Dear colleague,

The first calculation in this letter is wrong. It applies the breakup threshold of a free liquid cylinder, $kR=1$ for wavenumber $k$ and surface radius $R$, to a ridge lying on a surface, whatever the contact angle. At the angle of 90° that you fitted to your molten tin ridge it returns the right number, so a check at that angle cannot expose it. At any smaller angle it declares stable a band of modulations that lower the energy.

## Premises and notation

I treat an infinitely long ridge of incompressible liquid on a flat, rigid, uniform substrate. The surface tension $\gamma$ is constant and gravity is left out. The contact lines move freely, without hysteresis. The equilibrium contact angle $\theta$, measured through the liquid, is a constant with $0<\theta\le\pi/2$, and angles in formulas are in radians. By Young's law the energy is, up to a constant,

$$E=\gamma\,(S-S_w\cos\theta),\tag{1}$$

where $S$ is the area of the free surface and $S_w$ the wetted area. I call a modulation unstable if, at fixed volume, it lowers $E$ at second order in its amplitude, and stable if it raises $E$. The threshold is the boundary between these two cases.

Let $z$ run along the ridge. The undisturbed cross-section is a circular segment of radius $R$, whose centre lies a distance $R\cos\theta$ below the substrate. I use polar coordinates $(r,\varphi)$ about that centre, with $\varphi$ measured from the upward vertical, so that the contact lines lie at $\varphi=\pm\theta$. The half-width $a$ and the cross-sectional area $A$ are

$$a=R\sin\theta,\qquad A=fR^2,\qquad f=\theta-\sin\theta\cos\theta.\tag{2}$$

Write the disturbed surface as $r=R+\xi(\varphi,z)$, and let the subscripts $\varphi$ and $z$ denote derivatives. To first order in $\xi$ the outward normal is $\mathbf n=\mathbf e_r-(\xi_\varphi/r)\,\mathbf e_\varphi-\xi_z\,\mathbf e_z$. Its divergence, evaluated on the surface, is the sum of the principal curvatures:

$$\kappa=\frac1R-\frac{\xi+\xi_{\varphi\varphi}}{R^2}-\xi_{zz}.\tag{3}$$

By Laplace's law the pressure in the liquid just under the surface exceeds that of the gas by $\gamma\kappa$.

Your tin on its oxide enters as a model ridge with these properties. I take the fitted angle of 90° as given and assume a half-width $a_0$ of 20 µm at that angle. I represent the weak reaction with the oxide by a single assumed effect: it may lower $\theta$ uniformly to a new constant value, while consuming no liquid. The area then keeps its value $\pi a_0^2/2$, and (2) gives

$$R=a_0\sqrt{\frac{\pi}{2f}}.\tag{4}$$

As a test case I assume a lowered angle of 60°, for which $R$ is 32.0 µm, and a modulation with an assumed period $\Lambda$ of 170 µm. All lengths below belong to this model, and no measured property of tin or of an oxide enters them.

## The wrong attempt

**Line 1.** The free surface is part of a cylinder of radius $R$. Give it the deformation of a free cylinder, a radial displacement $\xi=\varepsilon\cos kz$ with a small amplitude $\varepsilon>0$ and no dependence on $\varphi$.

**Line 2.** By (3) the pressure then changes by

$$\Delta p=\frac{\gamma\varepsilon}{R^2}\,(k^2R^2-1)\cos kz.$$

For $kR<1$ the pressure is lower in the bulges than in the necks, so the pressure difference drives liquid into the bulges. For $kR>1$ it drives liquid back into the necks.

**Line 3 (wrong).** At $kR=1$ the pressure is uniform. The modulated ridge is therefore in equilibrium, just as the free cylinder is, and $kR=1$ is the threshold for every contact angle.

**Line 4 (wrong).** The unstable modulations are those with wavelengths longer than

$$\lambda_W=2\pi R=\frac{2\pi a}{\sin\theta}.\tag{5}$$

For your ridge at the fitted angle, (5) gives 126 µm, so the period $\Lambda$ is unstable. At the lowered angle of 60° it gives 201 µm, which is longer than $\Lambda$. The attempt thus reaches this **wrong answer**: lowering the contact angle to 60° has made the ridge stable against the modulation of period 170 µm.

## The symptom

A claim of stability is refuted by a single deformation of that period which lowers the energy. Here is one whose energy follows directly from (1). Let each cross-section remain a circular segment of angle $\theta$, standing on the substrate and centred on the same line, but let its radius vary as

$$\rho(z)=\rho_0+\varepsilon\cos kz.$$

With angle brackets for the average over a period, the volume is conserved if $\langle\rho^2\rangle=R^2$. To second order this requires $\rho_0=R-\varepsilon^2/(4R)$.

A point of this surface has the horizontal coordinate $\rho\sin\varphi$ and the height $\rho(\cos\varphi-\cos\theta)$, where $\varphi$ is now measured about the centre of the local segment. The cross product of the two tangent vectors gives the area element

$$dS=\rho\sqrt{1+\rho_z^2\,(1-\cos\theta\cos\varphi)^2}\;d\varphi\,dz.$$

The wetted width is $2\rho\sin\theta$. Expanding the square root to second order, I find for a length $L$ containing whole periods

$$\frac{E}{L}=\gamma\left\langle 2f\rho+\tfrac12 J\rho\,\rho_z^2\right\rangle,$$

where

$$J=\int_{-\theta}^{\theta}(1-\cos\theta\cos\varphi)^2\,d\varphi=2\theta-4\sin\theta\cos\theta+\cos^2\theta\,(\theta+\sin\theta\cos\theta).$$

The first term in the average falls because the mean radius has decreased, and the second is the cost of the slope along the ridge. Together they give

$$\frac{\Delta E}{L}=\frac{\gamma\varepsilon^2}{4R}\,\bigl(Jk^2R^2-2f\bigr).\tag{6}$$

This deformation lowers the energy whenever $k^2R^2<2f/J$. Subtraction shows that

$$2f-J=\cos\theta\,\bigl(\sin^3\theta+\sin\theta-\theta\cos\theta\bigr).\tag{7}$$

For $0<\theta<\pi/2$ the right side is positive, since $\tan\theta>\theta$. Hence $2f/J>1$, and at each such angle there is a band of wavenumbers above $kR=1$ which the attempt calls stable and in which the energy falls.

The test case lies in that band. At 60° the period $\Lambda$ corresponds to $kR$ = 1.18, while $\sqrt{2f/J}$ is 1.295. The bracket in (6) equals −0.205, so the modulation that the attempt declared stable lowers the energy.

The contradiction grows without bound for a flat ridge. If $\theta\to0$ at fixed half-width, (5) sends the threshold wavelength to infinity, so that any given period would end up stable. But in this limit $f\to2\theta^3/3$ and $J\to14\theta^5/15$ to leading order, and $a\to R\theta$. By (6) the energy then falls for

$$ka<\sqrt{10/7},\tag{8}$$

that is, for all wavelengths longer than 5.26 half-widths. The threshold wavelength stays bounded where (5) makes it diverge.

## The faulty line

Lines 1 and 2 are sound: one may try any deformation, and the pressure was computed correctly. The fault is in line 3. A free cylinder has no edge, and uniform pressure suffices for its equilibrium. A ridge has to satisfy a second condition, namely that its surface meets the substrate at the angle $\theta$. Line 3 never tests this condition.

To test it, return to the coordinates of (3) and let the right contact line move to $\varphi=\theta+\Delta\varphi$. It must stay in the plane of the substrate, so

$$(R+\xi)\cos(\theta+\Delta\varphi)=R\cos\theta,$$

which gives $\Delta\varphi=(\xi/R)\cot\theta$ to first order. The line therefore moves outward along the substrate by

$$s=\xi\sin\theta+R\cos\theta\,\Delta\varphi=\frac{\xi}{\sin\theta}.\tag{9}$$

The local contact angle $\theta_c$ is the angle between the normal and the vertical. To first order that angle is $\varphi-\xi_\varphi/R$, evaluated at the displaced line. The left line follows by reflection, and the changes $\theta_c-\theta$ at the two lines are

$$\Delta\theta_\pm=\frac{\xi\cot\theta\mp\xi_\varphi}{R}\qquad\text{at }\varphi=\pm\theta.\tag{10}$$

For the displacement of line 1, $\xi_\varphi=0$ and $\Delta\theta_\pm=(\varepsilon/R)\cot\theta\cos kz$. If $\theta<\pi/2$, the angle is too steep at the bulges and too shallow at the necks. The unbalanced outward force per unit length of contact line is $\gamma(\cos\theta-\cos\theta_c)$. It pushes the lines outward at the bulges and inward at the necks, and so reinforces the modulation. At $kR=1$ the pressure difference has vanished, but this force remains. The state that line 3 calls an equilibrium is still being driven towards breakup.

## The mended derivation

I now let the displacement depend on $\varphi$ and keep the work done at the contact lines. Put

$$\xi=u(\varphi)\cos kz,\qquad k>0,$$

with an arbitrary smooth profile $u$. A symmetric modulation is one with even $u$, for which the two contact lines move outward together.

**The energy.** Let $V$ be the volume and define $G=E-(\gamma/R)V$. By the first-variation formula for an area, a further small normal displacement $\delta\xi$, accompanied by an outward shift $\delta s$ of the contact lines, changes $G$ by

$$\delta G=\gamma\int\Bigl(\kappa-\frac1R\Bigr)\delta\xi\,dS+\gamma\int(\cos\theta_c-\cos\theta)\,\delta s\,dl.$$

The second integral runs along both contact lines. It arises because the shift adds $\cos\theta_c\,\delta s$ to the free area and $\delta s$ to the wetted area, per unit length of line. Both brackets vanish for the straight ridge, so $G$ is stationary there.

The modulation leaves the volume unchanged at first order, because $\cos kz$ averages to zero. Its second-order volume change can be removed by a second-order displacement independent of $z$. Since $G$ is stationary, that correction does not alter $G$ at second order. The change of $E$ at fixed volume is therefore equal to the change of $G$ produced by $\xi$.

Both brackets are linear in $\xi$ to leading order, so the work needed to build up the displacement from zero is half the final force times the final displacement. Using $\cos\theta_c-\cos\theta=-\sin\theta\,\Delta\theta_\pm$ and (9), I obtain

$$\Delta E=\frac\gamma2\int dz\left[\int_{-\theta}^{\theta}\Bigl(\kappa-\frac1R\Bigr)\xi\,R\,d\varphi-\sum_\pm\xi(\pm\theta,z)\,\Delta\theta_\pm\right].$$

Now insert (3) and (10), average $\cos^2kz$ to $1/2$, and integrate the term $-uu''$ by parts, where a prime denotes $d/d\varphi$. The boundary terms from this integration cancel the terms in $uu'$ that come from (10). What remains is

$$\frac{\Delta E}{L}=\frac{\gamma}{4R}\left\{\int_{-\theta}^{\theta}\bigl[u'^2+(k^2R^2-1)u^2\bigr]d\varphi-\cot\theta\,\bigl[u(\theta)^2+u(-\theta)^2\bigr]\right\}.\tag{11}$$

The last term is the one the attempt lost. Without it, the lowest energy for a given $\int u^2d\varphi$ would belong to constant $u$, and the sign would change at $kR=1$. With it, the attempt's own deformation $u=\varepsilon$ has $\Delta E/L=-\gamma\varepsilon^2\cot\theta/(2R)$ at $kR=1$.

There is an independent check on (11). The deformation that I used for the symptom has the normal displacement $u=\varepsilon(1-\cos\theta\cos\varphi)$. Inserting this into (11) reproduces (6), which was found from the areas alone.

**The neutral mode.** A modulated equilibrium needs both uniform pressure and the unchanged contact angle. By (3) and (10) these conditions are

$$u''=(k^2R^2-1)\,u,\qquad u'(\pm\theta)=\pm\cot\theta\;u(\pm\theta).$$

The even function $w=\cosh q\varphi$ satisfies the first if $q^2=k^2R^2-1$. It satisfies the second if

$$q\tanh(q\theta)=\cot\theta.\tag{12}$$

For $q\ge0$ the left side rises monotonically from zero to infinity, and for $0<\theta\le\pi/2$ the right side is finite and not negative. There is thus one root $q\ge0$ for each angle. From here on $q$ denotes that root.

**The sign on either side.** It remains to prove that this mode marks the threshold, and that no other profile lowers the energy at a shorter wavelength. Since $w$ is positive, any profile can be written as $u=wv$. From $w''=q^2w$ follows the identity

$$u'^2+q^2u^2=w^2v'^2+(ww'v^2)'.$$

At the two ends $w'/w=\pm\cot\theta$. The total derivative therefore integrates to $\cot\theta\,[u(\theta)^2+u(-\theta)^2]$, which cancels the contact-line term in (11). The energy becomes

$$\frac{\Delta E}{L}=\frac{\gamma}{4R}\left\{\int_{-\theta}^{\theta}w^2v'^2\,d\varphi+\bigl(k^2R^2-1-q^2\bigr)\int_{-\theta}^{\theta}u^2\,d\varphi\right\}.\tag{13}$$

If $k^2R^2>1+q^2$, the first term is not negative and the second is positive for any nonzero profile, symmetric or not. If $k^2R^2<1+q^2$, the choice of constant $v$ removes the first term and leaves a negative second term. Under the premises stated at the start, the ridge is therefore unstable to symmetric modulations with

$$\boxed{\,kR<k_cR=\sqrt{1+q^2},\qquad q\tanh(q\theta)=\cot\theta\,}\tag{14}$$

and stable against all modulations with $k>k_c$. The threshold wavelength is $\lambda_c=2\pi R/\sqrt{1+q^2}$. The surface tension multiplies the whole of (13) and drops out of the threshold.

**The symptom is gone.** In the test case $k_cR$ is 1.297, just above the value 1.295 up to which the trial deformation lowered the energy. For a flat ridge, put $x=q\theta$, so that (12) reads $x\tanh x=\theta\cot\theta$. As $\theta\to0$ the right side tends to 1, and $k_ca=\sin\theta\sqrt{1+q^2}$ tends to the root of $x\tanh x=1$, which is 1.200. This limit is finite and lies above the bound of 1.195 in (8), as it must.

## The size of the error for your ridge

For a ridge of given radius and angle, the attempt overestimates the threshold wavelength by the fraction

$$\frac{\lambda_W-\lambda_c}{\lambda_c}=\sqrt{1+q^2}-1.\tag{15}$$

**At your fitted angle of 90° this error is zero.** There $\cot\theta=0$, the root of (12) is $q=0$, and the neutral profile is constant. Both calculations give $k_cR=1$ and a threshold wavelength of 126 µm for the model ridge. The reason can be read from (1): at a right angle the wetted area carries no weight in the energy. The ridge and its mirror image in the substrate then form a complete free cylinder with twice the energy, and a uniform radial displacement preserves the right angle. A value that you computed from $kR=1$ at this angle needs no correction, but it gives no support to using that rule at another angle.

The error appears at first order in any lowering of the angle. Put $\theta=\pi/2-\eta$ with $\eta$ small and positive. To leading order (12) becomes $q^2\pi/2=\eta$, so that

$$k_cR=1+\frac{\eta}{\pi}+O(\eta^2).\tag{16}$$

The overestimate thus starts at 0.56 % per degree of lowering. The table follows the model ridge at constant cross-sectional area, using (4), (5), (12) and (15). Its first row is the fitted angle, and the other angles are assumed.

| $\theta$ (degrees) | $R$ (µm) | $k_cR$ | $\lambda_W$, wrong (µm) | $\lambda_c$ (µm) | Overestimate (%) |
|---|---|---|---|---|---|
| 90 | 20 | 1 | 125.7 | 125.7 | 0 |
| 85 | 21.2 | 1.030 | 133.3 | 129.3 | 3.0 |
| 75 | 24.4 | 1.110 | 153.0 | 137.9 | 11.0 |
| 60 | 32.0 | 1.297 | 201.0 | 154.9 | 29.7 |
| 45 | 46.9 | 1.639 | 294.8 | 179.8 | 63.9 |
| 30 | 83.3 | 2.365 | 523.3 | 221.3 | 136.5 |

If you compare thresholds before and after a small change of angle, the slip matters even where (15) is small. Near a right angle $f=\pi/2-2\eta$ to first order, so (4) gives $R=a_0(1+2\eta/\pi)$. Combining this with (16), I find to the same order

$$\lambda_W=2\pi a_0\Bigl(1+\frac{2\eta}{\pi}\Bigr),\qquad \lambda_c=2\pi a_0\Bigl(1+\frac{\eta}{\pi}\Bigr).\tag{17}$$

The attempt doubles the initial shift of the threshold. From 90° to 85° the full formulas give a wrong shift of 7.6 µm against a correct one of 3.7 µm. If you inferred a small lowering of the angle from a shift of the threshold by means of (5), you would obtain half the true lowering.

Finally, take the modulation of period 170 µm. The attempt places it on the threshold at a contact angle of 68.6°, whereas (14) places it there at 50.2°. At the test angle of 60° the threshold wavelength is 155 µm, and the attempt's 201 µm is too long by 30 %. The period $\Lambda$ lies between these two lengths, so the model ridge, which the attempt declared stable against this modulation, is still unstable to it.

The plot below shows $\lambda_c$ and $\lambda_W$ against the contact angle for the model ridge, with the cross-sectional area held at $\pi a_0^2/2$ and $a_0$ = 20 µm. The curves meet at your fitted angle of 90° and separate as the angle is lowered, and every wavelength between them is unstable although the attempt calls it stable. The period $\Lambda$ of 170 µm lies in this gap for angles between 50.2° and 68.6°.

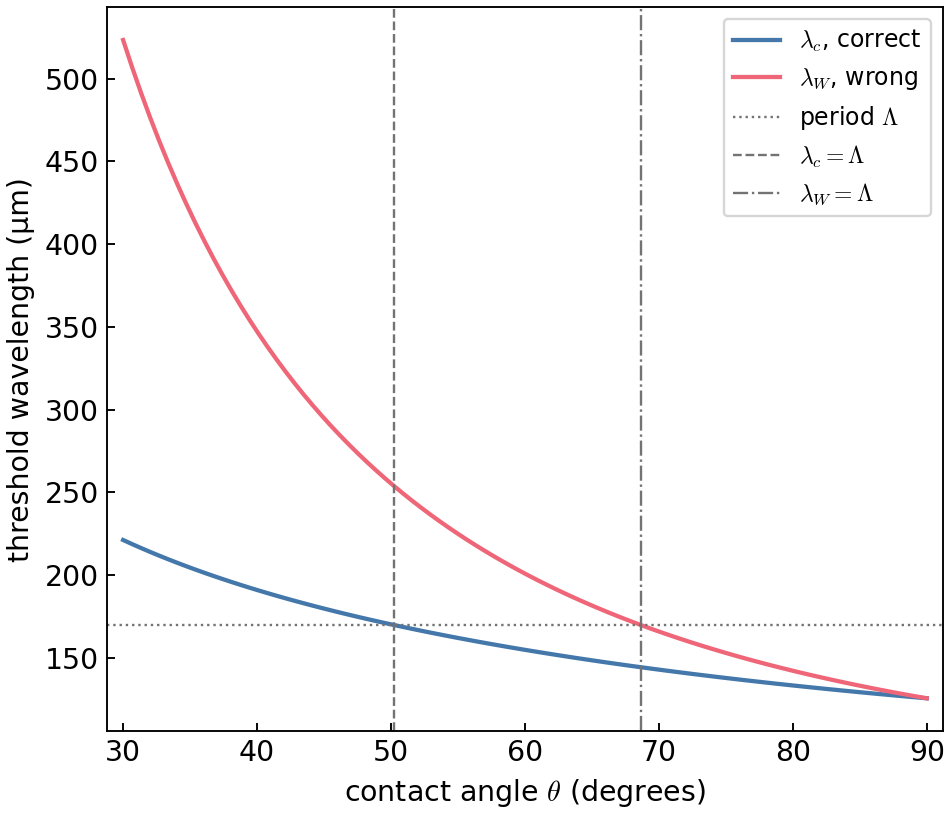

